## Bloch oscillations and the dual current–voltage curve

### Circuit, conventions and result

A Josephson junction of capacitance $C$ and coupling energy $E_J$ has the Hamiltonian

$$H_J=\frac{Q^2}{2C}-E_J\cos\varphi,\qquad Q=-2ie\frac{\partial}{\partial\varphi},\tag{1}$$

where $e>0$, and the charging energy is defined as $E_C=e^2/2C$. The voltage $V=Q/C$ is the time derivative of the flux $\Phi=\hbar\varphi/2e$.

The junction is in parallel with a resistor $R$ and a source of current $I(t)=I+I_1\cos 2\pi ft$, with $I\ge0$ and $I_1\ge0$. A voltage source $V_b$ in series with leads of total resistance $R$ delivers the current $(V_b-V)/R$, so it is the same circuit with $I=V_b/R$. The junction current $I_J=I(t)-V/R$ is the part of the bias that bypasses the resistor. An overbar denotes a long-time average.

A change of $\varphi$ by $2\pi$ sends a charge $h/2eR$ through the resistor, so we let $\varphi$ range over the whole real line. The eigenstates of $H_J$ are then Bloch waves $e^{iq\varphi/2e}u_{l,q}(\varphi)$, with $u_{l,q}$ of period $2\pi$. Their energies $E_l(q)$ have period $2e$ in the quasicharge $q$. Apart from a constant, we take the lowest band to be

$$E_0(q)=-\frac W2\cos\frac{\pi q}{e},\tag{2}$$

where $W$ is its full width.

If the junction stays in this band and the noise of the resistor is omitted, the quasicharge obeys

$$\frac{dq}{dt}=I(t)-\frac{V_c}{R}\sin\frac{\pi q}{e},\qquad V_c=\frac{\pi W}{2e}.\tag{3}$$

For $I_1=0$ the junction is blockaded up to the threshold $I_t=V_c/R$, meaning that $\bar I_J=0$ and $\bar V=RI$. Above threshold the voltage oscillates at the Bloch frequency $f_B$, and

$$\bar V=RI-\sqrt{(RI)^2-V_c^2},\qquad f_B=\frac{\bar I_J}{2e}=\frac{\sqrt{I^2-I_t^2}}{2e}.\tag{4}$$

An alternating drive produces steps of constant junction current at $\bar I_J=2enf$, with $n$ an integer. To first order in $I_1$, the step at $2ef$ spans the voltage interval

$$\Delta V=\frac{V_c\,I_1}{\sqrt{I_t^2+(2ef)^2}}.\tag{5}$$

The word *dual* refers to the exchange of charge with flux, voltage with current, $R$ with $1/R$, and the period $2e$ with $h/2e$. It turns Eq. (3), written as $R\,dq/dt=V_b-V_c\sin(\pi q/e)$, into the equation $R^{-1}d\Phi/dt=I-I_c\sin(2e\Phi/\hbar)$ of a classical overdamped junction with critical current $I_c$.

Both derivations use the scaled variables

$$\theta=\frac{\pi q}{e},\quad \tau=\omega_ct,\quad \omega_c=\frac{\pi I_t}{e},\quad j=\frac{I}{I_t},\quad a=\frac{I_1}{I_t},\quad \Omega=\frac{2ef}{I_t}.$$

The scaled bias is $s(\tau)=j+a\cos\Omega\tau$. A prime means $d/d\tau$, and $\nu=\sqrt{j^2-1}$ for $j>1$.

### First derivation: adiabatic Bloch waves and direct integration

**Motion of the quasicharge.** Treat the junction current as a classical function of time. It couples to the flux, so that the Hamiltonian is $H_J-I_J(t)\Phi$. Write the wave function as

$$\psi(\varphi,t)=e^{iq(t)\varphi/2e}\,u(\varphi,t),$$

with $u$ periodic in $\varphi$. Moving $Q$ through the exponential replaces it by $Q+q$, and the time derivative of the exponential gives a term proportional to $\varphi$. The Schrödinger equation becomes

$$i\hbar\frac{\partial u}{\partial t}=\left[H_q+\left(\frac{dq}{dt}-I_J\right)\Phi\right]u,\qquad H_q=\frac{(Q+q)^2}{2C}-E_J\cos\varphi.\tag{6}$$

The term in $\Phi$ is not periodic. It must vanish if $u$ is to remain periodic, and therefore $dq/dt=I_J$.

The function $u$ now evolves under $H_q$, whose eigenvalues are the band energies $E_l(q)$. If $q$ changes slowly, the adiabatic theorem keeps $u$ in the lowest eigenstate $u_{0,q}$, up to a phase factor. The voltage operator acting on $u$ is $(Q+q)/C=\partial H_q/\partial q$, so the Hellmann–Feynman theorem gives its expectation value:

$$V=\frac{dE_0}{dq}=\frac{\pi W}{2e}\sin\frac{\pi q}{e}=V_c\sin\theta.\tag{7}$$

We close the circuit by letting the resistor carry this voltage divided by $R$. Then $dq/dt=I(t)-V/R$, which is Eq. (3). In scaled form it reads

$$\theta'=s(\tau)-\sin\theta.\tag{8}$$

Averaging the same current balance over time gives

$$\bar V=R\,(I-\bar I_J).\tag{9}$$

**Blockade.** Set $a=0$. For $j<1$, Eq. (8) has two fixed points in each period, $\theta=\arcsin j$ and $\theta=\pi-\arcsin j$. A small displacement $\delta\theta$ obeys $\delta\theta'=-\cos\theta\;\delta\theta$, so the first point is stable and the second unstable. The quasicharge comes to rest, $\bar I_J=0$, and Eq. (9) gives $\bar V=RI$. At $j=1$ the two points merge at $\theta=\pi/2$, where the band is steepest and $V=V_c$.

**Oscillation.** For $j>1$ the rate $\theta'$ is positive everywhere, and the variables separate: $d\tau=d\theta/(j-\sin\theta)$. Introduce an angle $\chi$ by

$$\tan\left(\frac\theta2-\frac\pi4\right)=\sqrt{\frac{j-1}{j+1}}\,\tan\frac\chi2,$$

with the branches chosen so that $\chi$ is continuous and gains $2\pi$ when $\theta$ does. The half-angle formula for $\cos(\theta-\pi/2)$ gives $\sin\theta=(1+j\cos\chi)/(j+\cos\chi)$. From this and from differentiating the definition,

$$j-\sin\theta=\frac{\nu^2}{j+\cos\chi},\qquad \frac{d\theta}{d\chi}=\frac{\nu}{j+\cos\chi}.\tag{10}$$

Hence $d\tau=d\chi/\nu$, and the time needed to cross one Brillouin zone is

$$\frac1{f_B}=\frac1{\omega_c}\int_0^{2\pi}\frac{d\theta}{j-\sin\theta}=\frac{2\pi}{\omega_c\nu}=\frac{2e}{\sqrt{I^2-I_t^2}}.$$

Each crossing carries the charge $2e$ into the junction, so $\bar I_J=2ef_B$. Inserting this in Eq. (9) gives $\bar V=RI-\sqrt{(RI)^2-V_c^2}$ and completes Eq. (4).

**Locking to the drive.** A motion in which $q$ advances by $2en$ in each period of the drive has $\bar I_J=2enf$. To find the range of bias over which this happens for $n=1$, keep the change of variable from $\theta$ to $\chi$ and restore the drive. Equations (8) and (10) give

$$\chi'=\nu+\frac a\nu\,(j+\cos\chi)\cos\Omega\tau.$$

Put $\chi=\Omega\tau+\delta$. For small $a$ and small detuning $\nu-\Omega$, the angle $\delta$ changes little in one period, and to first order we may average over that period at fixed $\delta$. The term $j\cos\Omega\tau$ averages to zero, while $\cos(\Omega\tau+\delta)\cos\Omega\tau$ averages to $\tfrac12\cos\delta$. Thus

$$\delta'=\nu-\Omega+\frac{a}{2\nu}\cos\delta.\tag{11}$$

This equation has a stable fixed point when $|\nu-\Omega|<a/2\nu$. There $\chi$, and with it $\theta$, gains $2\pi$ per drive period, so $\bar I_J=2ef$.

Resonance lies at $j_1=\sqrt{1+\Omega^2}$, and near it $\nu-\Omega=j_1(j-j_1)/\Omega$ to first order. The locking condition becomes $|j-j_1|<a/2j_1$, an interval of bias current of length $I_1/j_1$. Since $\bar I_J$ is constant on this interval, Eq. (9) converts it into the voltage interval $RI_1/j_1$, which is Eq. (5).

### Second derivation: phase slips and a linear system

**Hopping between wells.** Project the phase operator onto the lowest band and call its eigenstates $|m\rangle$. These Wannier states are translates of one another by $2\pi$, so their eigenvalues are spaced by $2\pi$. Dropping a common offset, we replace the flux by

$$\Phi=\frac{\pi\hbar}{e}\sum_m m\,|m\rangle\langle m|.$$

The operator $U=\sum_m|m\rangle\langle m+1|$ makes the phase slip by one period. Its eigenstates are the Bloch states $\sum_m e^{i\pi qm/e}|m\rangle$, with eigenvalues $e^{i\pi q/e}$. The band (2) is therefore equivalent to hopping between neighbouring wells:

$$H_0=-\frac W4\,(U+U^\dagger),\qquad [U,\Phi]=\frac{\pi\hbar}{e}\,U.\tag{12}$$

Represent the resistor by many series $LC$ branches connected across the junction. Branch $k$ has inductance $L_k$, capacitance $C_k$, frequency $\omega_k=(L_kC_k)^{-1/2}$ and conjugate variables with $[\Phi_k,Q_k]=i\hbar$. The whole circuit has the Hamiltonian

$$H=H_0-I(t)\Phi+\sum_k\left[\frac{Q_k^2}{2C_k}+\frac{(\Phi_k-\Phi)^2}{2L_k}\right].$$

The flux commutes with every term except $H_0$. The commutator in Eq. (12) gives the Heisenberg equations

$$V=\frac{d\Phi}{dt}=\frac{\pi W}{2e}\,\frac{U-U^\dagger}{2i},\qquad \frac{dU}{dt}=\frac{i\pi}{2e}\,\bigl\{I(t)-I_R,\;U\bigr\}.\tag{13}$$

Here the braces denote the anticommutator, and $I_R$ is the sum of the branch currents $I_k=(\Phi-\Phi_k)/L_k$. Because $U$ is unitary, the first equation identifies $V_c=\pi W/2e$ as the upper end of the spectrum of the voltage operator.

**Elimination of the resistor.** The Heisenberg equations of a branch combine to $d^2I_k/dt^2+\omega_k^2I_k=L_k^{-1}dV/dt$. Solving this driven oscillator equation and summing over the branches yields

$$I_R(t)=I_N(t)+\int_0^tY(t-t_1)\,V(t_1)\,dt_1,\qquad Y(t)=\sum_k\frac{\cos\omega_kt}{L_k}.$$

The noise current $I_N$ is the sum of the free oscillations of the branches. Choose a continuum of branches with $\sum_kL_k^{-1}\delta(\omega-\omega_k)=(2/\pi R)\,e^{-\omega/\omega_D}$, where $\omega_D$ is a cutoff. Then

$$Y(t)=\frac{2}{\pi R}\,\frac{\omega_D}{1+\omega_D^2t^2},\qquad \int_0^\infty Y(t)\,dt=\frac1R.$$

As $\omega_D\to\infty$ the kernel concentrates at $t=0$, and $I_R=V/R+I_N$.

Now omit $I_N$ and replace $U$ by a number $z=e^{i\theta}$ on the unit circle. Equation (13) becomes $V=V_c\,\mathrm{Im}\,z$ together with

$$z'=is(\tau)\,z+\tfrac12\,(1-z^2).\tag{14}$$

Dividing by $iz$ gives $\theta'=s-\sin\theta$, which is Eq. (3).

**Linearisation.** Equation (14) is a Riccati equation. It is solved by $z=x/x^*$ if $x'=\tfrac12(isx+x^*)$. The real vector $w=(\mathrm{Re}\,x,\mathrm{Im}\,x)^T$ has polar angle $\theta/2$ and obeys the linear system

$$w'=Aw,\qquad A=\tfrac12(\sigma_z+sG),\qquad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad G=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.\tag{15}$$

The matrices $\sigma_z$ and $G$ anticommute and square to $1$ and $-1$, so $A^2=(1-s^2)/4$ times the unit matrix.

**Blockade.** For $a=0$ and $j<1$, the eigenvalues of $A$ are $\pm\lambda/2$, with $\lambda=\sqrt{1-j^2}$. Unless it starts along the decaying eigenvector, $w$ aligns with the growing one, $(1+\lambda,\,j)^T$. In that direction

$$\sin\theta=\frac{2j(1+\lambda)}{(1+\lambda)^2+j^2}=j.$$

Thus $V=RI$, and the junction current vanishes. At $j=1$ we have $A^2=0$, and $w=w(0)+\tau Aw(0)$ aligns with $(1,1)^T$, so that $V=V_c$. The threshold is the bias at which the eigenvalues of $A$ turn from real to imaginary.

**Oscillation.** For $j>1$ define $b=j-\nu$, so that $1/b=j+\nu$ and $0<b<1$. The right side of Eq. (14) factorises as $-\tfrac12(z-ib)(z-i/b)$. The ratio $\zeta=(z-ib)/(z-i/b)$ then satisfies

$$\zeta'=\frac i2\left(\frac1b-b\right)\zeta=i\nu\zeta.$$

Choose the origin of time at $z=i$, where $\zeta=-b$. Then $\zeta=-be^{i\nu\tau}$, and solving for $z$ gives

$$z=i\,\frac{b+e^{i\nu\tau}}{1+be^{i\nu\tau}}.$$

Since $b<1$, the denominator can be expanded in a geometric series. The imaginary part of that series is the voltage:

$$\frac{V}{V_c}=b+(1-b^2)\sum_{p=1}^\infty(-b)^{p-1}\cos p\nu\tau.\tag{16}$$

The fundamental frequency is $f_B=\omega_c\nu/2\pi=\sqrt{I^2-I_t^2}/2e$. The constant term is $\bar V=V_cb=RI-\sqrt{(RI)^2-V_c^2}$. The mean junction current is $I-\bar V/R=I_t\nu=2ef_B$. This establishes Eq. (4).

**Positions of the steps.** With the drive present, $A$ has period $2\pi/\Omega$. Let $M$ be the real matrix that propagates $w$ through one period. Since $A$ is traceless, $\det M=1$. Solutions $\theta(\tau)$ cannot cross, and $\theta+2\pi$ is a solution whenever $\theta$ is, so all solutions share one mean rate and one value of $\bar I_J$.

If $|\mathrm{tr}\,M|>2$, then $M$ has real eigenvectors. A vector starting along one of them returns to its own line after a period, having turned through $n\pi$ for some integer $n$. Thus $\theta$ gains $2\pi n$ and $\bar I_J=2enf$. The strict inequality persists over an interval of $j$, which is a step.

If $|\mathrm{tr}\,M|<2$, then $M$ is similar to a rotation through the mean advance of $\theta/2$, and $\mathrm{tr}\,M=2\cos(\pi\bar I_J/2ef)$. A step here would make the trace, an analytic function of $j$, constant for all $j$. That is impossible, because $\bar I_J$ is continuous in $j$ and is at least $I-I_t$, which grows without bound. The cosine band therefore has no steps at fractional multiples of $2ef$, at any drive amplitude.

**Width of the first step.** Write $j=j_1+\epsilon$, with $j_1=\sqrt{1+\Omega^2}$, and define

$$K=\frac{\sigma_z+j_1G}{\Omega},\qquad P=\frac{j_1\sigma_z+G}{\Omega}.$$

These matrices anticommute and satisfy $K^2=-1$, $P^2=1$ and $G=(j_1K-P)/\Omega$. For $\epsilon=a=0$ the propagator is $e^{K\Omega\tau/2}$, which equals $-1$ after one period. In the interaction picture the perturbation $\tfrac12(\epsilon+a\cos\Omega\tau)G$ has $G$ replaced by

$$e^{-K\Omega\tau/2}\,G\,e^{K\Omega\tau/2}=\frac{j_1K-P\,(\cos\Omega\tau+K\sin\Omega\tau)}{\Omega}.$$

Integrating the perturbation over one period gives $M=-e^B$, where to first order

$$B=\frac{\pi}{\Omega^2}\left(\epsilon j_1K-\frac a2P\right),\qquad B^2=\frac{\pi^2}{\Omega^4}\left(\frac{a^2}{4}-\epsilon^2j_1^2\right).$$

The condition $|\mathrm{tr}\,M|>2$ holds when $B$ has real nonzero eigenvalues, that is, when $|\epsilon|<a/2j_1$. On this interval $\bar V=R(I-2ef)$ changes by $V_ca/j_1$, which is Eq. (5).

### What each route assumes

**Shared premises.** Both routes describe the junction by Eq. (1), with no quasiparticle tunnelling and with an extended phase. Both use the cosine band (2), an ideal source, and a resistance that is independent of frequency.

Both also omit the thermal and quantum noise of the resistor, so Eqs. (3)–(5) describe a noiseless circuit. Finally, both derivations of Eq. (5) are of first order in the drive. The driving term in the equation for $\chi$ is small compared with $\Omega$ when $aj_1/\Omega^2\ll1$.

**The first route** makes the circuit classical at the outset. The junction is in a single Bloch state, and the resistor responds to the expectation value of the voltage. The higher bands are present in Eq. (6) and are removed by the adiabatic premise. We take this to include

$$\hbar\left|\frac{dq}{dt}\right|\,\bigl|\langle u_{l,q}|\,\partial H_q/\partial q\,|u_{0,q}\rangle\bigr|\ll(E_l-E_0)^2,\qquad l\ge1,$$

together with $hf\ll E_1-E_0$ when the alternating drive is present.

The shape of the band first enters in Eq. (7). For any smooth, isolated lowest band the same argument gives $dq/dt=I-R^{-1}dE_0/dq$, a threshold at $RI=\max(dE_0/dq)$, and $\bar I_J=2ef_B$ above it. The square roots in Eq. (4) follow from the cosine.

**The second route** discards the higher bands at the outset, replacing the flux by its projection wherever it occurs. It keeps the resistor as a quantum system of linear oscillators, with a cutoff far above the frequencies of the motion. The classical premise enters afterwards, when $I_N$ is dropped and the operator $U$ is replaced by a number.

This route relies on hopping between neighbouring wells for its method of solution. Hopping by two wells would add terms in $z^3$ and $z^{-1}$ to Eq. (14), which would then cease to be a Riccati equation. The spectrum (16) and the proof that there are no fractional steps rest on that premise.

### A model junction

Consider a model of an Al junction with Cr leads, defined by the assumed values $E_C$ = 50 μeV, $E_J/E_C$ = 3 and a total lead resistance $R$ = 100 kΩ. The capacitance is then 1.60 fF. All the following numbers belong to this noiseless model.

In the basis $e^{iN\varphi}$, with $N$ an integer, $H_q$ has diagonal elements $E_C(2N+q/e)^2$ and elements $-E_J/2$ between neighbouring $N$. Diagonalisation with $|N|\le10$ gives $W=E_0(e)-E_0(0)$ = 10.2 μeV and a gap to the next band of 145 μeV at $q=e$. At $q=e/2$ the computed band differs from a cosine with the same extrema by 3.7% of $W$.

With this width, Eq. (3) gives $V_c$ = 16.0 μV and $I_t$ = 0.160 nA. The blockade relation and Eq. (4) give the following values.

| $I/I_t$ | $I$ (nA) | $\bar V$ (μV) | $\bar I_J$ (nA) | $f_B$ (GHz) |
|---|---|---|---|---|
| 1/2 | 0.0799 | 7.99 | 0 | 0 |
| 1 | 0.160 | 16.0 | 0 | 0 |
| 3/2 | 0.240 | 6.11 | 0.179 | 0.558 |
| 2 | 0.320 | 4.28 | 0.277 | 0.864 |
| 4 | 0.639 | 2.03 | 0.619 | 1.93 |

The voltage peaks at threshold. Beyond it the slope $d\bar V/dI=R(1-j/\nu)$ is negative, and $\bar V$ approaches $V_c^2/2RI$ for $I\gg I_t$. Eliminating $I$ from Eq. (4) gives the curve in terms of the junction current:

$$\bar V=\sqrt{V_c^2+(R\bar I_J)^2}-R\bar I_J,\qquad \bar I_J>0.$$

The curve thus runs along $\bar I_J=0$ up to $V_c$ and then bends back towards zero voltage as the current grows.

A sharp nose forms at $V_c$ = 16.0 μV, where the blockade meets the branch of Bloch oscillations in the plot of $\bar I_J$ against $\bar V$ for $R$ = 100 kΩ and $I_1=0$. Along the oscillating branch the current rises as the voltage falls. The two points on either side of it mark the ends of the step at $2ef$, to first order in a drive with $f$ = 1 GHz and $I_1$ = 0.02 nA.

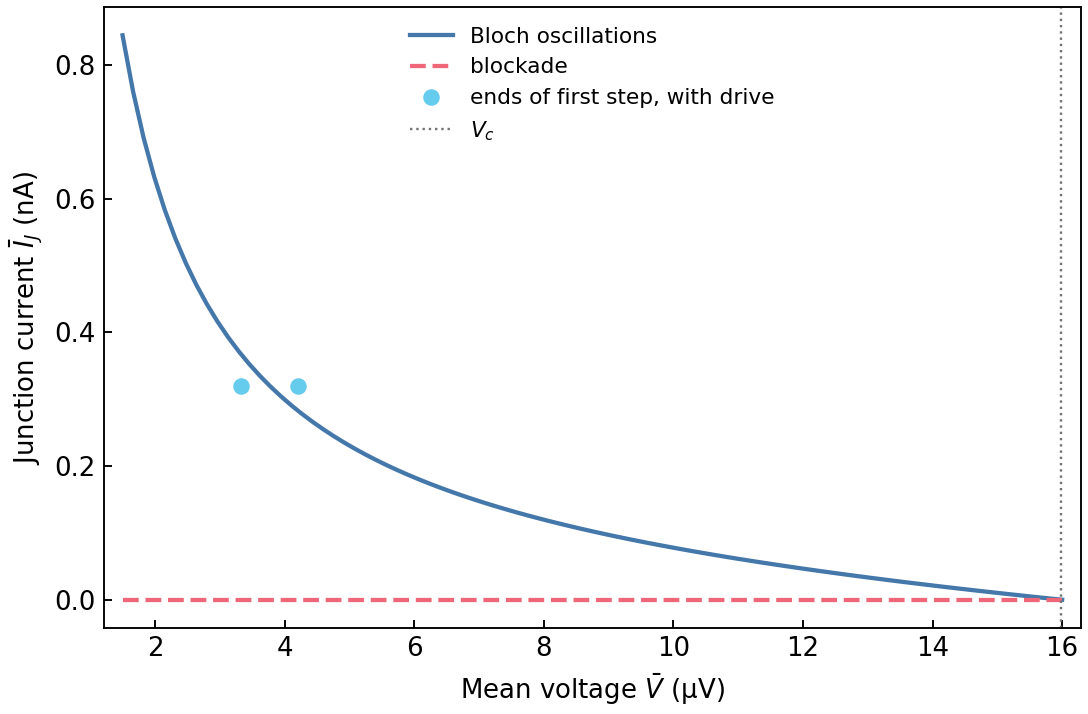

A drive with $f$ = 1 GHz and $I_1$ = 0.02 nA has $aj_1/\Omega^2$ = 0.070. It places the first step at the junction current $2ef$ = 0.320 nA. To first order in the drive, the step is centred on the bias $j_1I_t$ = 0.358 nA and the voltage 3.77 μV, and its width is $\Delta V$ = 0.89 μV.